# Temperature, pressure and chemical potential from subsystem contact

## Premises

**Student:** Take an isolated cylinder with nitrogen on side 1, carbon dioxide on side 2, and between them a piston that slides and conducts heat. The two sides are supposed to reach the same temperature and pressure. But the microcanonical ensemble has energy, volume and particle numbers as its variables. How can it equalise a temperature that it does not contain?

**Lecturer:** We shall find which functions of the state agree on the two sides at the most probable partition, and define temperature and pressure from them. Side $i$ has energy $E_i$, volume $V_i$ and $N_{is}$ molecules of species $s$. Its classical Hamiltonian $H_i$ includes the potential of its walls. Its phase-space element $d\Gamma_i$ is divided by Planck's constant for each coordinate–momentum pair and by $N_{is}!$ for each species. Define the density of states and the entropy by

$$\omega_i=\int d\Gamma_i\,\delta(E_i-H_i),\qquad S_i=k\ln(\varepsilon\,\omega_i). \tag{1}$$

Here $k$ is Boltzmann's constant. The fixed energy $\varepsilon$ makes the argument of the logarithm dimensionless and drops out of every derivative.

**Student:** Those are definitions. To get a probability you have to assume something.

**Lecturer:** I assume four things.

1. **Equal weights.** The totals $E=E_1+E_2$, $V=V_1+V_2$ and $N_s=N_{1s}+N_{2s}$ are fixed. In equilibrium all microstates compatible with the constraints have equal weight. The position of a free piston counts as a coordinate with uniform weight.
2. **Weak coupling.** The dividing wall permits exchange but holds no energy or molecules of its own, so that $H=H_1+H_2$ in the counting of states.
3. **Large size.** Both sides grow in proportion to the total number of molecules $N$. Each $S_i$ is smooth and, to leading order, extensive: multiplying all its arguments by $\lambda$ multiplies it by $\lambda$. Its derivatives of order $n$ scale as $N^{1-n}$.
4. **Stability.** Each $S_i$ increases with $E_i$. Its matrix of second derivatives with respect to the exchanged variables is negative definite, as is that of its extensive leading part. The maximum of $S_1+S_2$ lies inside the allowed range.

**Student:** Premises 3 and 4 seem to conflict. An extensive entropy is linear in $\lambda$, so its second derivative vanishes in the direction that enlarges everything together.

**Lecturer:** That direction is available if energy, volume and all particle numbers are free at once. Premise 4 concerns the exchanged variables, and each wall we use holds at least one variable fixed. We need three walls, all diathermal, which means that they pass energy. The first is clamped and impermeable. The second is your movable, impermeable piston. The third is clamped and permeable to one species.

## From equal weights to a product

**Student:** If all microstates have equal weight, why is any partition preferred?

**Lecturer:** Different partitions contain different numbers of microstates. Fix the volumes and particle numbers for the moment, and insert $1=\int dE_1\,\delta(E_1-H_1)$ into the density of states of the whole system:

$$\int d\Gamma_1\,d\Gamma_2\,\delta(E-H_1-H_2)=\int dE_1\,\omega_1(E_1)\,\omega_2(E-E_1).$$

The first delta function lets us replace $H_1$ by $E_1$ in the second, after which the two phase-space integrals separate. The integrand on the right collects the microstates in which side 1 has energy $E_1$, so by premise 1 it is proportional to the probability density of $E_1$. The same count applies at each position of the piston, and the positions have equal weight.

**Student:** When molecules can cross, you must also choose which of them are on side 1. I see no binomial coefficient.

**Lecturer:** It is already included. The measure of the whole system contains $1/N_s!$, and there are $N_s!/(N_{1s}!\,N_{2s}!)$ ways to make the choice. Their product is $1/(N_{1s}!\,N_{2s}!)$, which is what $d\Gamma_1\,d\Gamma_2$ contains. For each of the three walls, therefore, the probability of a partition is

$$p=\frac{\omega_1\omega_2}{\Omega}\propto e^{S_{\rm tot}/k},\qquad S_{\rm tot}=S_1(E_1,V_1,N_{1s})+S_2(E-E_1,V-V_1,N_s-N_{1s}). \tag{2}$$

The normalisation $\Omega$ is the integral or sum of $\omega_1\omega_2$ over the variables that the wall releases. Since the exponential is increasing, maximising $\omega_1\omega_2$ is the same as maximising $S_{\rm tot}$.

## The most probable partition

**Lecturer:** Whatever side 1 gains, side 2 loses. The chain rule then gives

$$dS_{\rm tot}=\left(\frac{\partial S_1}{\partial E_1}-\frac{\partial S_2}{\partial E_2}\right)dE_1+\left(\frac{\partial S_1}{\partial V_1}-\frac{\partial S_2}{\partial V_2}\right)dV_1+\left(\frac{\partial S_1}{\partial N_{1s}}-\frac{\partial S_2}{\partial N_{2s}}\right)dN_{1s}.$$

The released variables can be varied independently, so at an interior maximum the bracket belonging to each of them vanishes. By premise 4, $S_{\rm tot}$ is a sum of strictly concave functions of those variables. It therefore has a single stationary point, and that point is its maximum.

**Student:** You differentiated with respect to an integer.

**Lecturer:** Adding one molecule changes $S_i$ by $\partial S_i/\partial N_{is}$ plus a Taylor remainder containing the second derivative. By premise 3 the first derivative is of order $N^0$ and the remainder is of order $1/N$. The derivative and the one-molecule difference thus agree to leading order.

Each bracket compares a property of side 1 with the same property of side 2. For any single system we give these properties names:

$$\frac1T=\left(\frac{\partial S}{\partial E}\right)_{V,N_s},\qquad \frac PT=\left(\frac{\partial S}{\partial V}\right)_{E,N_s},\qquad -\frac{\mu_s}{T}=\left(\frac{\partial S}{\partial N_s}\right)_{E,V}. \tag{3}$$

In the last derivative the numbers of all other species are fixed too. Premise 4 makes $T$ positive. The differential becomes

$$dS_{\rm tot}=\left(\frac1{T_1}-\frac1{T_2}\right)dE_1+\left(\frac{P_1}{T_1}-\frac{P_2}{T_2}\right)dV_1-\left(\frac{\mu_{1s}}{T_1}-\frac{\mu_{2s}}{T_2}\right)dN_{1s}. \tag{4}$$

**Student:** Then a movable piston equalises $P/T$. You promised me $P$.

**Lecturer:** The piston is also diathermal, so $E_1$ can vary independently of $V_1$. The first bracket gives $T_1=T_2$, and the common temperature then cancels from the second. The same cancellation applies to the third bracket for a permeable wall.

| Diathermal wall | Released variables | Conditions at the maximum |
|---|---|---|
| Clamped, impermeable | $E_1$ | $T_1=T_2$ |
| Movable, impermeable | $E_1,\ V_1$ | $T_1=T_2,\ P_1=P_2$ |
| Clamped, permeable to $s$ | $E_1,\ N_{1s}$ | $T_1=T_2,\ \mu_{1s}=\mu_{2s}$ |

Your piston has $dN_{1s}=0$ for every species, so it imposes no condition on the chemical potentials.

## What the three quantities mean

**Student:** So far you have attached familiar letters to three derivatives. Why $1/T$ rather than $T$, and why the minus sign in front of $\mu_s$?

**Lecturer:** Read the signs from (4). If $T_1<T_2$, the first bracket is positive, so probability increases when energy passes from the hotter side to the colder. At equal temperatures the second term is $(P_1-P_2)\,dV_1/T$, so probability increases when the side at higher pressure expands. The third is then $-(\mu_{1s}-\mu_{2s})\,dN_{1s}/T$, so probability increases when molecules move toward lower chemical potential.

For the meaning of $\mu_s$, write the differential of the entropy of one system using (3) and solve for $dE$:

$$dE=T\,dS-P\,dV+\sum_s\mu_s\,dN_s.$$

Thus $\mu_s$ is the change of energy per added molecule at fixed entropy and volume.

**Student:** Pressure already has a meaning, though. It is force per area, and you cannot redefine it.

**Lecturer:** Then let us compute the force per area and compare. For one side, with the index dropped, the instantaneous force per area on the piston is $-\partial H/\partial V$. Call its microcanonical average $P_m$. Introduce the phase volume $\Phi=\int d\Gamma\,\Theta(E-H)$, where $\Theta$ is the step function, so that $\partial\Phi/\partial E=\omega$. Differentiating under the integral gives

$$\frac{\partial\Phi}{\partial V}=\int d\Gamma\,\delta(E-H)\left(-\frac{\partial H}{\partial V}\right)=\omega P_m.$$

Differentiate this with respect to $E$ and exchange the order of the derivatives:

$$\frac{\partial\omega}{\partial V}=P_m\frac{\partial\omega}{\partial E}+\omega\frac{\partial P_m}{\partial E}.$$

By (1) and (3), $\partial\ln\omega/\partial V=P/kT$ and $\partial\ln\omega/\partial E=1/kT$. Multiplying by $kT/\omega$ therefore gives

$$P=P_m+kT\,\frac{\partial P_m}{\partial E}. \tag{5}$$

As part of the large-size premise, take $P_m$ to be a smooth function of the energy and volume per molecule. Its derivative with respect to the total energy is then of order $1/N$. The pressure defined by (3) becomes the mechanical pressure as $N$ grows.

## The zeroth law

**Student:** Haven't you assumed the zeroth law by speaking of a temperature at all?

**Lecturer:** The four premises do not mention it, and it follows from them. Say that two bodies are in thermal equilibrium if their energies already form the most probable split when they are joined through a clamped diathermal wall. At that split their temperatures agree. Conversely, if their temperatures agree, they sit at a stationary point of $S_{\rm tot}$, and strict concavity makes it the maximum. Thermal equilibrium is therefore equivalent to equality of $T$.

Now let body 1 be in thermal equilibrium with body 3, and body 2 with body 3. Then $T_1=T_3$ and $T_2=T_3$, so $T_1=T_2$, and bodies 1 and 2 are in thermal equilibrium with each other. That is the zeroth law.

**Student:** Unless the temperature of body 3 depends on which partner it touches.

**Lecturer:** Premise 2 excludes that. With $H=H_1+H_2$ the weight factorises, and each $S_i$ is a function of that body's own variables. The same holds for its derivatives. The argument consequently also shows that equilibrium across a diathermal piston is transitive, through the pair $(T,P)$, and likewise equilibrium across a permeable wall, through $(T,\mu_s)$.

## The width of the energy split

**Student:** I still object to replacing a distribution by its maximum. The peak could be so broad that the most probable split tells us little.

**Lecturer:** We can calculate its width. First clamp the piston. Let $E_1^*$ be the most probable energy of side 1, let $T$ be the common temperature there, and put $x=E_1-E_1^*$. Define the heat capacities at constant volume, $C_i=(\partial E_i/\partial T_i)_{V_i}$, with particle numbers fixed. From (3),

$$\frac{\partial^2S_i}{\partial E_i^2}=\frac{\partial}{\partial E_i}\frac1{T_i}=-\frac1{T_i^2C_i}, \tag{6}$$

so premise 4 requires $C_i>0$. Side 1 changes its energy by $x$ and side 2 by $-x$. In the Taylor expansion the linear terms $x/T$ and $-x/T$ cancel, while the quadratic terms add:

$$S_{\rm tot}=S_{\rm tot}^*-\frac{x^2}{2T^2}\left(\frac1{C_1}+\frac1{C_2}\right)+\dots$$

Insert this into (2) and normalise:

$$p(x)=\frac{e^{-x^2/2\sigma_0^2}}{\sqrt{2\pi}\,\sigma_0},\qquad \sigma_0^2=kT^2C_*,\qquad C_*=\frac{C_1C_2}{C_1+C_2}. \tag{7}$$

**Student:** You dropped the higher terms from an exponent. A small fraction of an entropy of order $Nk$ could still be a large number.

**Lecturer:** Evaluate them where the probability lies. Each $C_i$ is of order $N$, so $\sigma_0$ is of order $N^{1/2}$. For $x$ of that size, the term of degree $n$ in $S_{\rm tot}/k$ is of order

$$N^{1-n}\,N^{n/2}=N^{1-n/2}.$$

The quadratic term is of order 1, the cubic term of order $N^{-1/2}$, and the later ones fall faster. Farther from the peak, concavity keeps $\ln p$ below its tangent lines, so the tails decay at least exponentially in $x/\sigma_0$. The distribution of $x/\sigma_0$ therefore tends to a Gaussian of unit variance. Since the energies grow as $N$, the relative width falls as $N^{-1/2}$.

The same calculation justifies using the maximum for the entropy of the whole. Integrating the Gaussian gives $\Omega=\omega_1^*\omega_2^*\sqrt{2\pi}\,\sigma_0$, and so

$$k\ln(\varepsilon\Omega)=S_1^*+S_2^*+k\ln\frac{\sqrt{2\pi}\,\sigma_0}{\varepsilon}.$$

The last term grows as $\ln N$, whereas the first two grow as $N$.

**Student:** Why do the heat capacities combine through their reciprocals? I would have expected them to add.

**Lecturer:** A transfer $x$ warms one side by $x/C_1$ and cools the other by $x/C_2$, to first order. The temperature difference that opposes the transfer is the sum of the two, $x/C_*$. Hence $C_*$ is less than either heat capacity. In the limit $C_2\to\infty$, side 2 keeps a fixed temperature and (7) becomes $\sigma_0^2=kT^2C_1$.

## Releasing the piston

**Student:** You obtained (7) with a clamp. My piston moves, and moving it transfers energy. Why should the variance stay the same?

**Lecturer:** To decide that, we must expand in both variables. For each side define

$$u=\left(\frac{\partial E}{\partial V}\right)_T,\qquad K=-\left(\frac{\partial P}{\partial V}\right)_T,$$

and let subscripts on $S$ denote derivatives of $S(E,V)$. From $dE=C\,dT+u\,dV$ we have $(\partial T/\partial V)_E=-u/C$. Differentiating $S_E=1/T$ with respect to $V$ then gives

$$S_{EV}=\frac{u}{T^2C}.$$

The same mixed derivative follows from differentiating $S_V=P/T$ with respect to $E$, which gives $C^{-1}[\partial(P/T)/\partial T]_V$. Comparing the two shows that $[\partial(P/T)/\partial T]_V=u/T^2$. With this, the chain rule gives the remaining derivative:

$$S_{VV}=\left(\frac{\partial(P/T)}{\partial V}\right)_T+\frac{u}{T^2}\left(\frac{\partial T}{\partial V}\right)_E=-\frac KT-\frac{u^2}{T^2C}.$$

Together with (6), these results put the second-order change of the entropy of one side in the form

$$\tfrac12S_{EE}\,\delta E^2+S_{EV}\,\delta E\,\delta V+\tfrac12S_{VV}\,\delta V^2=-\frac{(\delta E-u\,\delta V)^2}{2T^2C}-\frac{K\,\delta V^2}{2T}.$$

Premise 4 thus requires $K>0$ as well. Put $y=V_1-V_1^*$, so that side 1 changes by $(x,y)$ and side 2 by $(-x,-y)$. The linear terms cancel because $T$ and $P$ agree, and to second order

$$S_{\rm tot}-S_{\rm tot}^*=-\frac1{2T^2}\left[\frac{(x-u_1y)^2}{C_1}+\frac{(x-u_2y)^2}{C_2}\right]-\frac{(K_1+K_2)\,y^2}{2T}.$$

**Student:** That has a term in $xy$, so energy and volume are correlated.

**Lecturer:** Complete the square in $x$:

$$\frac{(x-u_1y)^2}{C_1}+\frac{(x-u_2y)^2}{C_2}=\frac{(x-\bar u y)^2}{C_*}+\frac{(u_1-u_2)^2y^2}{C_1+C_2},\qquad \bar u=\frac{C_2u_1+C_1u_2}{C_1+C_2}.$$

The change of variables from $(x,y)$ to $(x-\bar uy,\ y)$ has unit Jacobian, and it splits $p$ into two independent Gaussians. The first has variance $kT^2C_*$. The second has variance

$$\sigma_V^2=\frac{kT}{K_1+K_2+\dfrac{(u_1-u_2)^2}{T(C_1+C_2)}}. \tag{8}$$

Since $x=(x-\bar uy)+\bar uy$ and the variances of independent variables add,

$$\sigma_E^2=kT^2\,\frac{C_1C_2}{C_1+C_2}+\bar u^2\sigma_V^2. \tag{9}$$

Equation (7) is therefore the variance of the energy at a given piston position. It is also the full variance with a free piston when $\bar u=0$, which is the case if neither energy depends on volume at fixed temperature. In both uses $C_1$ and $C_2$ are the heat capacities at constant volume. Equations (7) to (9) hold under premises 1 to 4, to leading order in $N$.

## Two model gases

**Student:** I would like a case where the states can be counted without an expansion, so that we can check the Gaussian.

**Lecturer:** Take classical molecules that do not interact. Assume that the energy of a molecule of species $s$ is a sum of $f_s$ positive quadratic terms, three of them from translation. For one compartment put $a=\frac12\sum_sf_sN_s$. After rescaling the $2a$ quadratic variables, the region $H<E$ is a ball of radius $\sqrt E$ in $2a$ dimensions, with volume $(\pi E)^a/\Gamma(a+1)$, where $\Gamma(\cdot)$ is the gamma function. Each centre of mass contributes a factor $V$. Collect the rescaling factors, the powers of $\pi$ and of Planck's constant, and any angular integrals into one constant $q_s$ per molecule. Differentiating the phase volume with respect to $E$ gives

$$\omega=\frac{E^{a-1}}{\Gamma(a)}\prod_s\frac{(q_sV)^{N_s}}{N_s!}. \tag{10}$$

**Student:** Before you return to the piston, what does equality of $\mu_s$ say about these gases?

**Lecturer:** Stirling's formula gives the extensive part of the entropy:

$$\frac Sk=\sum_sN_s\left[\ln\frac{q_sV(E/a)^{f_s/2}}{N_s}+1+\frac{f_s}2\right].$$

To this order $kT=E/a$. In the derivative with respect to $N_s$, the $N_s$ inside the logarithm contributes $-1$ and the dependence through $a$ contributes $-f_s/2$. These cancel the last two terms in the bracket, leaving

$$\mu_s=kT\ln\frac{N_s}{q_sV(kT)^{f_s/2}}.$$

Across a clamped diathermal wall permeable to nitrogen, equal $T$ and equal $\mu_s$ therefore mean equal number densities of nitrogen, however much carbon dioxide is present on one side.

With the impermeable piston, side $i$ holds $N_i$ molecules of a single species, and $a_i=f_iN_i/2$, which we take to exceed 1. Applying (3) directly to (10) gives

$$kT_i=\frac{E_i}{a_i-1},\qquad P_iV_i=N_ikT_i. \tag{11}$$

The second relation identifies our $T$ with the ideal-gas temperature. From (11),

$$C_i=(a_i-1)k,\qquad u_i=0,\qquad K_i=\frac{N_ikT_i}{V_i^2}.$$

Both $C_i$ and $K_i$ are positive, as premise 4 demands.

**Student:** I expected $C_i=f_iN_ik/2$. Where does the $-1$ come from?

**Lecturer:** We defined the entropy through $\omega$, which has one power of $E$ fewer than $\Phi$. The relative difference is $1/a_i$, of the same order $1/N$ as the correction in (5).

Now prepare the sides at temperatures $T_i^0$ and volumes $V_i^0$, with the piston clamped and insulated, and then let it move and conduct. Since $E_i=C_iT_i$ and the total energy is conserved, the conditions $T_1=T_2$ and $P_1=P_2$ give

$$T=\frac{C_1T_1^0+C_2T_2^0}{C_1+C_2},\qquad V_i^*=\frac{N_i}{N}V,\qquad P=\frac{NkT}{V}, \tag{12}$$

with $N=N_1+N_2$. By (10), the entropy at the peak exceeds that of the starting partition by

$$\Delta S=\sum_{i=1}^2\left[C_i\ln\frac{T}{T_i^0}+N_ik\ln\frac{V_i^*}{V_i^0}\right]. \tag{13}$$

Both $u_i$ vanish, and $kT=E/(a_1+a_2-2)$. Equations (8) and (9) then reduce to

$$\sigma_E^2=kT^2C_*=E^2\,\frac{(a_1-1)(a_2-1)}{(a_1+a_2-2)^3},\qquad \sigma_V^2=V^2\,\frac{N_1N_2}{N^3}. \tag{14}$$

**Student:** Those still come from the expansion. What does the full distribution give?

**Lecturer:** Put $z=E_1/E$ and $w=V_1/V$. Equations (2) and (10) give

$$p(z,w)\propto z^{a_1-1}(1-z)^{a_2-1}\;w^{N_1}(1-w)^{N_2},$$

a product of two beta distributions. Euler's integral is $\int_0^1z^{b-1}(1-z)^{c-1}dz=\Gamma(b)\Gamma(c)/\Gamma(b+c)$ for positive $b$ and $c$. Raising $b$ by one and by two shows that the normalised distribution has mean $b/(b+c)$ and second moment $b(b+1)/[(b+c)(b+c+1)]$. Its variance is therefore $bc/[(b+c)^2(b+c+1)]$. Taking $(b,c)=(a_1,a_2)$ for the energy and $(N_1+1,N_2+1)$ for the volume, we obtain

$$\operatorname{Var}E_1=\frac{E^2\,a_1a_2}{(a_1+a_2)^2(a_1+a_2+1)},\qquad \operatorname{Var}V_1=\frac{V^2(N_1+1)(N_2+1)}{(N+2)^2(N+3)}. \tag{15}$$

Their ratios to the Gaussian values (14) tend to 1 when $N_1$ and $N_2$ grow in proportion.

## A numerical illustration

**Student:** Then put in numbers, with few enough molecules that I can see the difference between (14) and (15).

**Lecturer:** Represent N₂ by a model gas with an assumed $f_1$ = 5 and CO₂ by a model gas with an assumed $f_2$ = 7, both independent of temperature. The results that follow belong to this model. Put 2000 molecules of the first gas on side 1 at 300 K, in a volume of 50000 nm³. Put 1000 molecules of the second on side 2 at 500 K, in a volume of 50000 nm³. The heat capacities are $C_1/k$ = 4999 and $C_2/k$ = 3499, and (11) and (12) give the following states.

| Quantity | Side 1, start | Side 2, start | Side 1, peak | Side 2, peak |
|---|---|---|---|---|
| Temperature (K) | 300 | 500 | 382 | 382 |
| Pressure (kPa) | 166 | 138 | 158 | 158 |
| Fraction of the volume | 0.500 | 0.500 | 0.667 | 0.333 |
| Energy (eV) | 129 | 151 | 165 | 115 |

**Student:** Side 1 expands, yet its energy rises, and the two energies do not end up equal.

**Lecturer:** The maximum equalises the slopes of the entropies. For these gases, equal $\partial S/\partial E$ divides the energy in the ratio $C_1:C_2$, and equal $\partial S/\partial V$ divides the volume in the ratio $N_1:N_2$. Side 1 started colder, so it gains a net 35.5 eV. Equation (13) gives $\Delta S/k$ = 444. By (2), the probability density at the peak exceeds that at the starting partition by the factor $e^{\Delta S/k}$ = 5.1 × 10¹⁹².

**Student:** And how far do the energy and the piston wander from that peak?

**Lecturer:** With $C_*/k$ = 2058, the Gaussian result (14) gives $\sigma_E$ = 1.4948 eV, which is 0.91 percent of the energy of side 1. It also gives $\sigma_V$ = 860.7 nm³, which is 1.3 percent of the volume of side 1. The full distribution (15) has standard deviations of 1.4946 eV and 860.3 nm³. For these 3000 molecules, the Gaussian widths thus exceed those of the full distribution by 0.017 percent for the energy and 0.042 percent for the volume.

How few molecules would it take for you to see the Gaussian fail? The figure shows the full distribution of the piston position at fixed $N_1/N_2$ = 2, with the displacement from the peak measured in units of the width $\sigma_V$ that (14) gives for each $N$. With 6 molecules it is plainly lopsided, with the longer tail toward small $V_1$; with 30 the asymmetry is weaker, and with our 3000 the curve can hardly be told from the Gaussian.

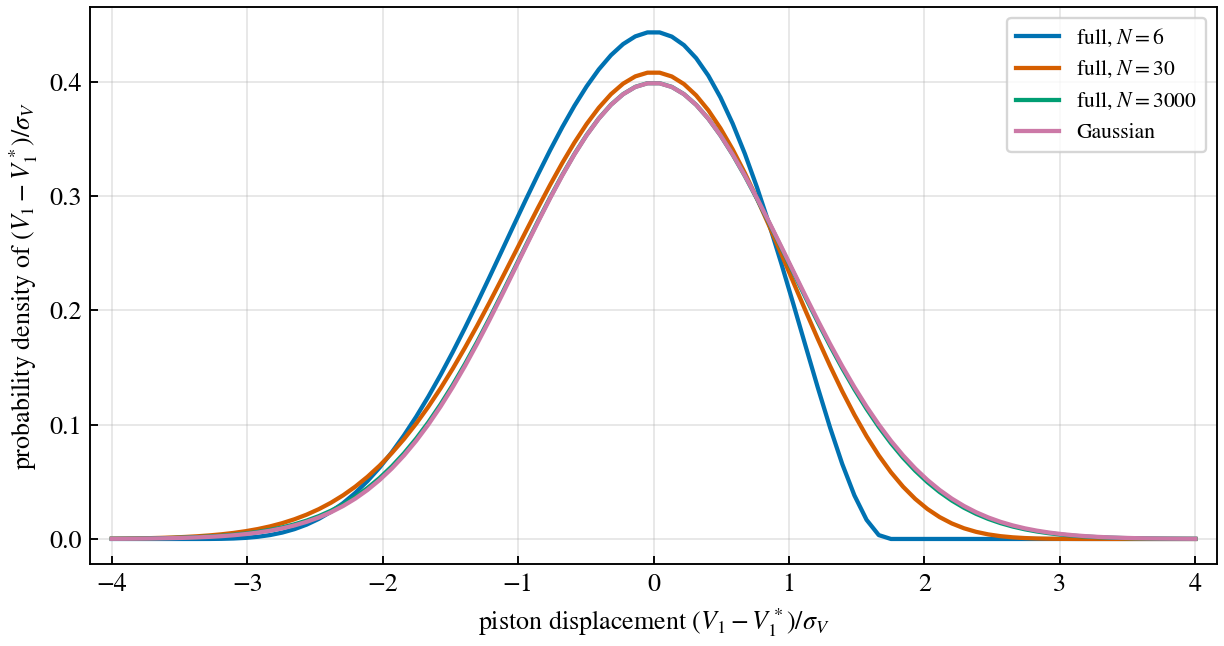

